TARGET COVERAGE FROM THE NORMALISED METAL EMISSION LINE

Conventions
A titanium target is sputtered in argon and oxygen. The coverage θ is the fraction of the target area covered with oxide: θ = 0 is the metallic state and θ = 1 the fully poisoned state. Every ion striking bare metal releases on average Ym free Ti atoms, and every ion striking oxide releases Yc. Ti that leaves inside a molecule is not counted. Both yields are fixed numbers, and the ion flux Γi (ions per area and time) is uniform over the target. The normalised intensity I is the signal of a Ti atomic line divided by the signal of an argon line recorded at the same time. Its metallic and fully poisoned values are Im and Ip. An error is the recorded value minus the true value.

PROBLEM 1. Metal flux from a partly covered target

Find the flux Γ of free Ti atoms, averaged over the target area, as a function of θ.

Solution
Let the target area be A. The bare part has area (1 − θ)A and receives Γi(1 − θ)A ions per unit time, which release ΓiYm(1 − θ)A atoms. The covered part has area θA and releases ΓiYcθA atoms. Adding the two and dividing by A gives

Γ = Γi[(1 − θ)Ym + θYc] = Γi[Ym − θ(Ym − Yc)].

The shape and number of the oxide patches do not enter, because the ion flux is uniform. At fixed Γi the flux is a straight line in θ, running from ΓiYm to ΓiYc.

PROBLEM 2. From metal flux to normalised intensity

The target lies at z = 0 and the substrate at z = L. Use this one-dimensional steady model:
– Ti atoms leave the target along z with speed v and are stopped by the gas at z = s, with 0 < s < L.
– From there they diffuse with coefficient D. Target and substrate absorb them, so the density n of the diffusing atoms is zero at z = 0 and z = L.
– No Ti is lost through the sides or by reactions in the gas.
– The electron density ne and the argon density nA are uniform. Both lines are excited by single electron impacts on ground-state atoms, and their light leaves without reabsorption.
– The optics collect light equally from all z.

(a) Find the number N of free Ti atoms in the gap per target area.
(b) Show that I is proportional to Γ, and state what must stay constant for the factor to be constant.

Solution
(a) The atoms in flight have density Γ/v between 0 and s, so they contribute Γs/v to N.

Away from z = s the diffusing atoms obey D d²n/dz² = 0. With the two boundary values,

n = az for z < s,
n = b(L − z) for z > s.

Continuity at s requires as = b(L − s). The diffusion fluxes leaving the plane z = s are Da towards the target and Db towards the substrate, and together they carry away the supply: D(a + b) = Γ. Hence

a = Γ(L − s)/(DL),  b = Γs/(DL).

The profile is a triangle of base L and height as = Γs(L − s)/(DL). Its area is Γs(L − s)/(2D). Therefore

N = Γτ,  τ = s/v + s(L − s)/(2D).

The time τ is the mean time a Ti atom spends in the gap.

(b) Let kT and kA be the rate coefficients for producing a photon in the Ti line and in the argon line, and let CT and CA be the detection factors. The two signals are

ST = CT kT ne N,  SA = CA kA ne nA L.

The electron density cancels in the ratio:

I = ST/SA = BΓ,  B = CT kT τ/(CA kA nA L).

The factor B is constant if the following are constant:
– the metal transport, which enters through τ,
– the ratio kT/kA of the excitation coefficients,
– the argon density nA, the gap L and the detection ratio CT/CA.

A change of ne alone leaves B unchanged.

PROBLEM 3. The coverage formula

B and Γi are the same in the metallic, the poisoned and the operating state, and Ym ≠ Yc.

(a) Express θ by I, Im and Ip.
(b) Show that a common factor on all three intensities, or a common constant added to them, does not change θ.

Solution
(a) Problems 1 and 2 give

I = BΓi[(1 − θ)Ym + θYc].

Setting θ = 0 and θ = 1 gives the calibration values Im = BΓiYm and Ip = BΓiYc. Insert them:

I = (1 − θ)Im + θIp = Im − θ(Im − Ip).

Since Ym ≠ Yc, the difference Im − Ip is not zero, and

θ = (Im − I)/(Im − Ip).

Neither B, Γi nor the separate yields need to be known. The calibration also gives the yield ratio, Yc/Ym = Ip/Im.

(b) A common factor multiplies numerator and denominator alike and cancels. A common added constant drops out of both differences. With the factor 1/Im the formula reads

θ = (1 − I/Im)/(1 − Ip/Im).

PROBLEM 4. Errors of the coverage

Take Im > Ip.

(a) Find the coverage error caused by an error dI of the operating intensity.
(b) Include small errors dIm and dIp of the calibration values. Find the standard uncertainty of θ when the three errors are independent and have the same standard uncertainty u.
(c) After calibration, B changes by the factor 1 + ε. Find the coverage error if the old Im and Ip are kept.

Solution
(a) θ is linear in I with slope −1/(Im − Ip). Hence, for a finite error as well as a small one,

dθ = −dI/(Im − Ip).

An intensity read too high gives a coverage that is too low. The size of the error is |dI|/(Im − Ip), the same at every coverage.

(b) The other two derivatives are

∂θ/∂Im = [(Im − Ip) − (Im − I)]/(Im − Ip)² = (I − Ip)/(Im − Ip)² = (1 − θ)/(Im − Ip),
∂θ/∂Ip = (Im − I)/(Im − Ip)² = θ/(Im − Ip).

To first order,

dθ = [−dI + (1 − θ)dIm + θdIp]/(Im − Ip).

For independent errors the variances add:

uθ = u√[1 + (1 − θ)² + θ²]/(Im − Ip).

The bracket equals 3/2 + 2(θ − 1/2)². The uncertainty is therefore smallest at θ = 1/2, where uθ = √(3/2) u/(Im − Ip), and largest at θ = 0 and θ = 1, where uθ = √2 u/(Im − Ip).

(c) The recorded intensity is (1 + ε)I, so dI = εI. Part (a) gives

dθ = −εI/(Im − Ip) = −ε[Im/(Im − Ip) − θ].

The second form follows from I = Im − θ(Im − Ip). For a given ε the size of this error falls as the coverage rises.

PROBLEM 5. Constant discharge current instead of constant ion flux

The power supply now holds the current density j at the target constant. The ions carry one elementary charge e. Each ion releases on average γm secondary electrons from metal and γc from oxide, and all of them leave the target. B is still constant.

(a) Find the apparent coverage θa = (Im − I)/(Im − Ip) as a function of the true θ.
(b) Solve for θ, and state the sign of θa − θ.

Solution
(a) Arriving ions and leaving electrons both add to the current:

j = eΓi G,  G = 1 + γm + (γc − γm)θ.

With Γi = j/(eG),

I = (Bj/e)[(1 − θ)Ym + θYc]/G,
Im = (Bj/e)Ym/(1 + γm),
Ip = (Bj/e)Yc/(1 + γc).

Write y = Yc/Ym. Then I/Im = (1 + γm)(1 − θ + yθ)/G, and

1 − I/Im = θ[(1 + γc) − y(1 + γm)]/G,
1 − Ip/Im = [(1 + γc) − y(1 + γm)]/(1 + γc).

Provided the common bracket is not zero, it cancels in the quotient:

θa = θ(1 + γc)/[1 + γm + (γc − γm)θ].

The yields have dropped out. For γc = γm the formula of Problem 3 returns.

(b) Multiplying out and collecting θ gives

θ = θa(1 + γm)/[1 + γc − (γc − γm)θa].

Subtracting θ from the result of (a) gives

θa − θ = (γc − γm)θ(1 − θ)/G.

The two agree at θ = 0 and θ = 1. In between, the apparent coverage is too low if γc < γm and too high if γc > γm.

PROBLEM 6. Ti line during TiO2 deposition

TiO2 is deposited from a titanium target. The readings below are set for this problem. They are counts over equal times with the background subtracted.

State | Ti line | Ar line
metallic | 48000 | 60000
operating | 25650 | 54000
fully poisoned | 6000 | 50000

(a) Find the coverage at constant ion flux, with B constant.
(b) What would the Ti counts alone have given?
(c) Find the coverage error if I is read too high by 0.01. Find the standard uncertainty if all three ratios have independent standard uncertainties of 0.006.
(d) Find the coverage error if B has risen by the fraction ε = 0.02 since calibration.
(e) Which value of I should a controller hold for θ = 0.3?
(f) Suppose the same readings were taken at constant discharge current, with the assumed electron yields γm = 0.12 and γc = 0.06. Find the coverage.

Solution
(a) The ratios of the counts are

Im = 0.800, I = 0.475, Ip = 0.120.

The coverage is

θ = (Im − I)/(Im − Ip) = 0.478.

The target emits the fraction I/Im = 0.594 of its metallic Ti flux. The yield ratio is Yc/Ym = Ip/Im = 0.150.

(b) Without the argon line the same formula gives 0.532, which is too high. With kA, nA and the detection factor constant, the argon counts follow the electron density. In the operating state ne is thus 0.900 of its metallic value, and in the poisoned state 0.833. The Ti counts alone were therefore taken at unequal excitation, and the ratio removes this difference.

(c) The reading error gives

dθ = −dI/(Im − Ip) = −0.0147.

The minus sign means that the coverage is reported too low. With three uncertain ratios,

uθ = u√[1 + (1 − θ)² + θ²]/(Im − Ip) = 0.0108.

(d) The reading I = 0.475 now contains the factor 1 + ε, so the true intensity is I/(1 + ε) = 0.466. Inserting this in the formula of Problem 4(c) gives

dθ = −ε[I/(1 + ε)]/(Im − Ip) = −0.0137. The rise of B is mistaken for a cleaner target.

(e) The straight line of Problem 3 gives

I = Im − θ(Im − Ip) = 0.596.

(f) The value found in (a) is now the apparent coverage θa. Problem 5 gives

θ = θa(1 + γm)/[1 + γc − (γc − γm)θa] = 0.492.

The true coverage is higher than the apparent one, as it must be for γc < γm. The shift is 0.0138, which is larger than the standard uncertainty found in (c). The yield ratio changes too: Yc/Ym = (Ip/Im)(1 + γc)/(1 + γm) = 0.142. These values of θ and Yc/Ym rest on the assumed electron yields and belong to the model.

Parts (c), (d) and (f) each contain a coverage error, plotted here against the true coverage θ for a reading error dI = 0.01, a rise of B by ε = 0.02, and constant discharge current with the assumed yields γm = 0.12 and γc = 0.06; Im = 0.800 and Ip = 0.120 are held fixed. The reading error lowers the reported coverage equally everywhere, while the effect of the rise of B shrinks as the coverage grows. The error from constant current vanishes in the metallic and the fully poisoned state and is largest near half coverage.

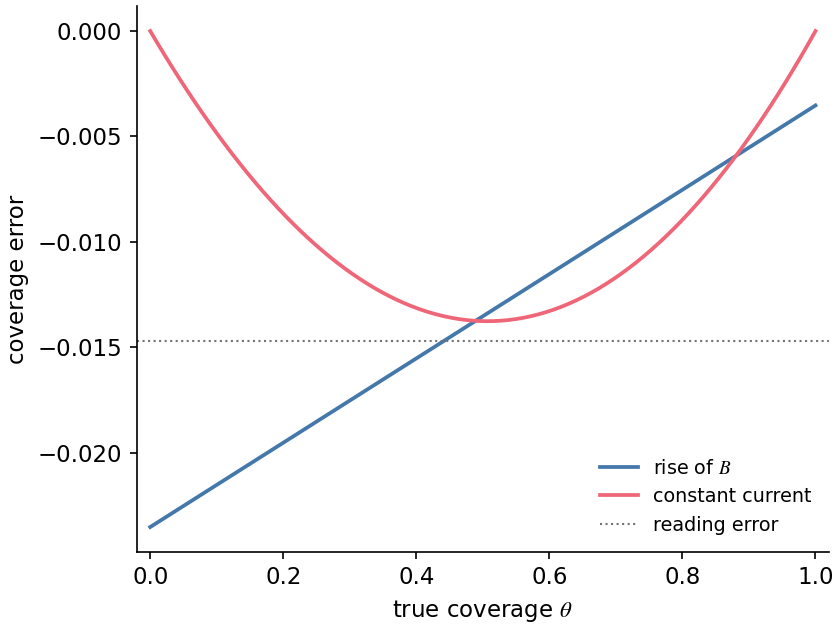

Result
At constant ion flux, excitation conditions and metal transport, the Ti line normalised to the argon line gives θ = (Im − I)/(Im − Ip), and an intensity error dI gives the coverage error −dI/(Im − Ip).